# Quality factor of a varactor with series and shunt loss

## Result

A reverse-biased junction is represented by its depletion capacitance $C$, a leakage resistance $R_p$ in parallel with $C$, and a resistance $r_s$ in series with that pair. At angular frequency $\omega = 2\pi f$ its quality factor is

$$Q(\omega)=\frac{\omega C R_p}{1+\dfrac{r_s}{R_p}+\omega^2C^2r_sR_p}. \tag{1}$$

With the loss ratio $\rho = r_s/R_p$, the following statements hold.

- **Low frequency.** $Q \to \omega C R_p/(1+\rho)$, which becomes $\omega C R_p$ when $\rho\to 0$.
- **High frequency.** $Q \to 1/(\omega C r_s)$.
- **Maximum.** $Q$ has a single maximum, at
$$\omega_0=\frac{\sqrt{1+\rho}}{C\sqrt{r_sR_p}},\qquad Q_{\max}=\frac{1}{2\sqrt{\rho(1+\rho)}}=\frac{R_p}{2\sqrt{r_s(r_s+R_p)}}. \tag{2}$$
For $\rho\ll1$ these reduce to $\omega_0\approx 1/(C\sqrt{r_sR_p})$ and $Q_{\max}\approx\tfrac12\sqrt{R_p/r_s}$.
- **Cutoff.** The cutoff frequency, defined as the frequency at which the series loss alone would give $Q=1$, is
$$f_c=\frac{1}{2\pi r_sC}. \tag{3}$$
It is tied to the maximum by $f_0Q_{\max}=f_c/2$, where $f_0=\omega_0/2\pi$.

## Premises and conventions

1. The signal is small enough for the junction to respond linearly about its bias point. $C$ is the differential capacitance there, and $1/R_p$ is the slope of the leakage current against junction voltage.
2. $C$, $R_p$ and $r_s$ are positive and independent of frequency.
3. There is no inductance, and no further capacitance such as that of a package.
4. Time dependence is $e^{j\omega t}$ with $\omega>0$, so a capacitor has the impedance $1/(j\omega C)$.
5. For an impedance $Z$ with negative imaginary part, $Q=-\operatorname{Im}Z/\operatorname{Re}Z$.

## Proof of the formula for Q

The admittances of $C$ and $R_p$ add, because the two share the same voltage. The impedance of $r_s$ then adds to that of the pair:

$$Z=r_s+\frac{1}{1/R_p+j\omega C}=r_s+\frac{R_p}{1+j\omega CR_p}.$$

Let $x=\omega CR_p$. Multiplying numerator and denominator of the last fraction by $1-jx$ gives

$$Z=r_s+\frac{R_p(1-jx)}{1+x^2},$$

from which the two parts can be read:

$$\operatorname{Re}Z=r_s+\frac{R_p}{1+x^2},\qquad -\operatorname{Im}Z=\frac{R_px}{1+x^2}.$$

In their ratio the factor $1+x^2$ cancels:

$$Q=\frac{R_px}{r_s(1+x^2)+R_p}=\frac{x}{1+\rho+\rho x^2}.$$

Since $\rho x^2=\omega^2C^2r_sR_p$, this is equation (1).

### The same result from energy

The definition by impedance agrees here with the definition by energy,

$$Q=2\pi\,\frac{\text{peak stored energy}}{\text{energy dissipated per period}}.$$

Let the voltage across $C$ be $v=V\cos\omega t$. The peak stored energy is $\tfrac12CV^2$. The current through $r_s$ is the sum of the leakage and capacitor currents,

$$i=\frac{v}{R_p}+C\frac{dv}{dt}=\frac{V}{R_p}\cos\omega t-\omega CV\sin\omega t .$$

Over one period, $\cos^2\omega t$ and $\sin^2\omega t$ each average to $\tfrac12$, and their cross term $\sin\omega t\cos\omega t$ averages to zero. The mean dissipated power is therefore

$$P=\frac{V^2}{2}\left[\frac1{R_p}+r_s\left(\frac1{R_p^2}+\omega^2C^2\right)\right].$$

The energy lost in a period is $2\pi P/\omega$, so

$$Q=\frac{\omega CV^2/2}{P}=\frac{\omega C}{1/R_p+r_s/R_p^2+r_s\omega^2C^2}.$$

Multiplication of numerator and denominator by $R_p$ restores equation (1). The term $r_s/R_p$ in its denominator is thus the loss that the leakage current causes in the series resistance.

## Proof of the limits

Taking the reciprocal of equation (1) separates the losses by their frequency dependence:

$$\frac1Q=\frac{1+\rho}{\omega CR_p}+\omega Cr_s=\frac1{Q_L}+\frac1{Q_H}, \tag{4}$$

with

$$Q_L=\frac{\omega CR_p}{1+\rho},\qquad Q_H=\frac1{\omega Cr_s}.$$

Both terms in equation (4) are positive, so $Q$ lies below $Q_L$ and below $Q_H$ at every frequency. The ratio of the two branches is

$$\frac{Q_L}{Q_H}=\frac{\omega^2C^2r_sR_p}{1+\rho}=\left(\frac{\omega}{\omega_0}\right)^2,$$

where $\omega_0$ is the frequency in equation (2). Equation (4) then gives

$$\frac{Q}{Q_L}=\frac{1}{1+(\omega/\omega_0)^2},\qquad \frac{Q}{Q_H}=\frac{1}{1+(\omega_0/\omega)^2}.$$

The first ratio tends to 1 as $\omega\to0$, and the second tends to 1 as $\omega\to\infty$. These are the two stated limits. The frequency that separates them is $\omega_0$, at which $Q_L=Q_H$.

## Proof of the maximum

Write equation (4) as

$$\frac1Q=\frac a\omega+b\omega,\qquad a=\frac{1+\rho}{CR_p},\qquad b=Cr_s .$$

Completing the square gives

$$\frac1Q=\left(\sqrt{\frac a\omega}-\sqrt{b\omega}\right)^2+2\sqrt{ab}.$$

The square vanishes when $a/\omega=b\omega$ and is positive at every other frequency. Hence $1/Q$ has a single minimum, located at

$$\omega_0=\sqrt{\frac ab}=\sqrt{\frac{1+\rho}{C^2r_sR_p}}.$$

Its value is

$$\frac1{Q_{\max}}=2\sqrt{ab}=2\sqrt{\frac{(1+\rho)r_s}{R_p}}=2\sqrt{\rho(1+\rho)}.$$

This proves equation (2). At the maximum the two terms of equation (4) are equal, so $Q_{\max}$ is half the common value of $Q_L$ and $Q_H$.

### Size of the correction for leakage

The simplified expressions omit the factor $\sqrt{1+\rho}$. They give a peak frequency too low by this factor and a peak quality factor too high by it. Because

$$1+\rho<\left(1+\frac\rho2\right)^2,$$

the factor satisfies $1<\sqrt{1+\rho}<1+\rho/2$. The simplified $Q_{\max}$ therefore exceeds that of equation (2) by a relative amount smaller than $\rho/2$.

### Shape of the curve

With $u=\omega/\omega_0$, the two terms of equation (4) are $\sqrt{ab}/u$ and $\sqrt{ab}\,u$. Since $\sqrt{ab}=1/(2Q_{\max})$,

$$Q=\frac{2Q_{\max}}{u+1/u}. \tag{5}$$

Replacing $u$ by $1/u$ leaves $Q$ unchanged. The curve is therefore symmetric about $\omega_0$ on a logarithmic frequency axis.

Equation (1) contains $\omega$ and $C$ in the combination $\omega C$ alone. If a change of bias alters $C$ while $r_s$ and $R_p$ stay fixed, $Q_{\max}$ is unchanged and $\omega_0$ moves in proportion to $1/C$. At a fixed signal frequency, a small increase of $C$ raises $Q$ when $\omega<\omega_0$ and lowers it when $\omega>\omega_0$.

## Proof of the cutoff relations

Letting $R_p\to\infty$ in equation (1) at fixed $\omega$ leaves $Q=1/(\omega Cr_s)$. This equals 1 at $\omega_c=1/(r_sC)$, which proves equation (3). Multiplying the two expressions in equation (2) gives

$$\omega_0Q_{\max}=\frac{\sqrt{1+\rho}}{C\sqrt{r_sR_p}}\cdot\frac{1}{2\sqrt{\rho(1+\rho)}}=\frac{1}{2Cr_s}=\frac{\omega_c}{2},$$

because $\sqrt{r_sR_p}\sqrt\rho=r_s$. Division by $2\pi$ gives $f_0Q_{\max}=f_c/2$. At fixed $r_s$ and $C$, a leakier junction has a lower $Q_{\max}$ and a peak at a correspondingly higher frequency.

With finite $R_p$, the quality factor at the cutoff follows from $\omega_cCR_p=1/\rho$ and $\omega_c^2C^2r_sR_p=1/\rho$:

$$Q(\omega_c)=\frac{1/\rho}{1+\rho+1/\rho}=\frac1{1+\rho+\rho^2}<1.$$

The actual crossings of $Q=1$ follow from equation (5), which then reads $u+1/u=2Q_{\max}$, or

$$u^2-2Q_{\max}u+1=0,\qquad u_\pm=Q_{\max}\pm\sqrt{Q_{\max}^2-1}.$$

Multiplying by $f_0$ and using $f_0Q_{\max}=f_c/2$ gives

$$f_\pm=\frac{f_c}{2}\left(1\pm\sqrt{1-\frac1{Q_{\max}^2}}\right). \tag{6}$$

For $Q_{\max}>1$ there are two crossings, and $Q>1$ between them. Their sum is $f_c$ and their product is $f_0^2$, so the upper crossing lies below $f_c$ by the amount $f_-$.

Two crossings require $4\rho(1+\rho)<1$. Adding 1 to both sides turns this into $(1+2\rho)^2<2$, hence

$$\frac{r_s}{R_p}<\frac{\sqrt2-1}{2}.$$

At equality the curve touches $Q=1$ at its maximum. For a larger loss ratio $Q$ stays below 1 at all frequencies, although $f_c$ in equation (3) remains finite.

## Numerical illustration: a leaky germanium junction

Consider a model germanium p⁺n junction at 350 K with a reverse voltage of 2 V across its depletion layer. The n side is uniformly doped, and the p side is doped so heavily that its share of the voltage is neglected in the model. The assumed parameters are a donor density $N=$ 10¹⁶ cm⁻³, an area $A=$ 0.04 mm², a built-in voltage of 0.2 V, a series resistance $r_s=$ 10 Ω and an ohmic leakage path $R_p=$ 1000 Ω. The static dielectric constant is 16.2 (Ioffe Institute, 300 K), and it is assumed to hold unchanged at the model temperature.

**Capacitance.** Let $\psi$ be the sum of built-in and reverse voltage, $q$ the elementary charge and $\varepsilon$ the permittivity, which is the dielectric constant times $\varepsilon_0$. In the depletion approximation, the field magnitude at distance $y$ from the junction is $qN(W-y)/\varepsilon$, where $W$ is the depletion width. Integrating it from $0$ to $W$ gives

$$\psi=\frac{qNW^2}{2\varepsilon},\qquad W=\sqrt{\frac{2\varepsilon\psi}{qN}}.$$

The depletion charge has magnitude $qNAW$. Since $d\psi/dW=qNW/\varepsilon$, its derivative with respect to $\psi$ is

$$C=\frac{qNA}{qNW/\varepsilon}=\frac{\varepsilon A}{W}.$$

The model values are $W=$ 0.628 µm and $C=$ 9.14 pF.

**Quality factor.** The loss ratio is $\rho=$ 0.0100. Equations (2), (3) and (6) give:

| Quantity | Value |
|---|---|
| Peak frequency $f_0$ | 175 MHz |
| Peak quality factor $Q_{\max}$ | 4.98 |
| Cutoff frequency $f_c$ | 1.74 GHz |
| Lower crossing $f_-$ | 17.8 MHz |
| Upper crossing $f_+$ | 1.72 GHz |

The simplified expression $\tfrac12\sqrt{R_p/r_s}$ gives 5.000, compared with 4.975 from equation (2).

Which loss limits the quality factor of the model junction at a given frequency? The plot shows $Q$ from equation (1) with the two branches $Q_L$ and $Q_H$, for fixed $r_s=$ 10 Ω, $R_p=$ 1000 Ω and $C=$ 9.14 pF. Well below the crossing of the branches at 175 MHz, $Q$ follows $Q_L$ and is limited by leakage, while well above it $Q$ follows $Q_H$ and is limited by the series resistance.

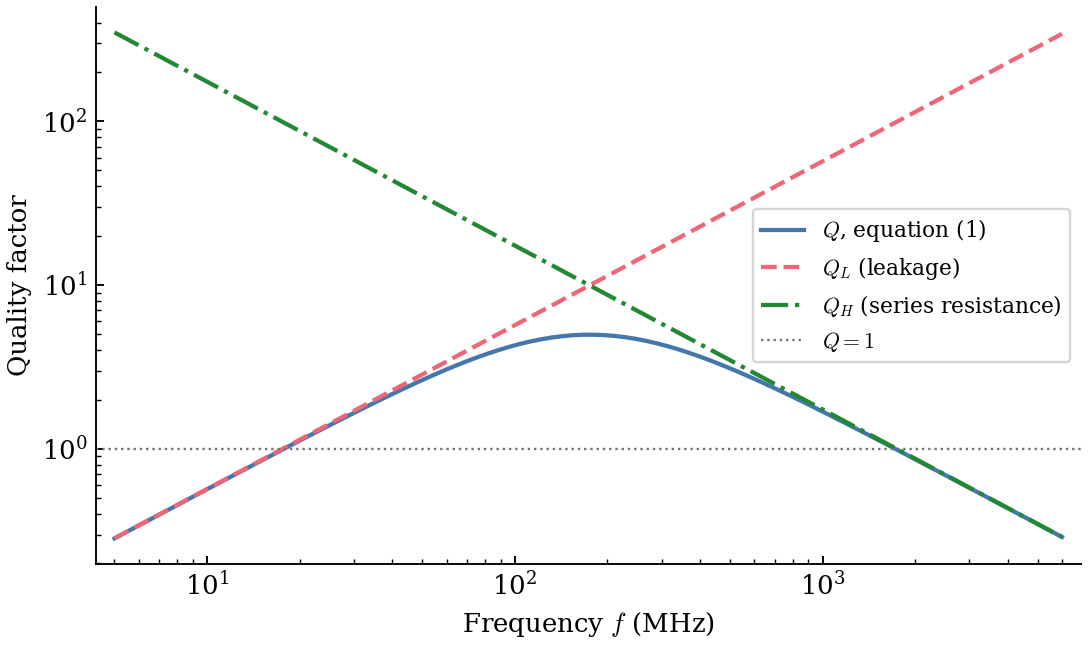

For a capacitance measurement at 1 MHz, equation (1) gives $Q=$ 0.0569. This frequency lies below $f_-$, so the resistive part of the model junction's impedance exceeds its reactive part. The leakage thus sets the lower end of the band in which the junction is predominantly capacitive, and the whole band with $Q>1$ extends from 17.8 MHz to 1.72 GHz.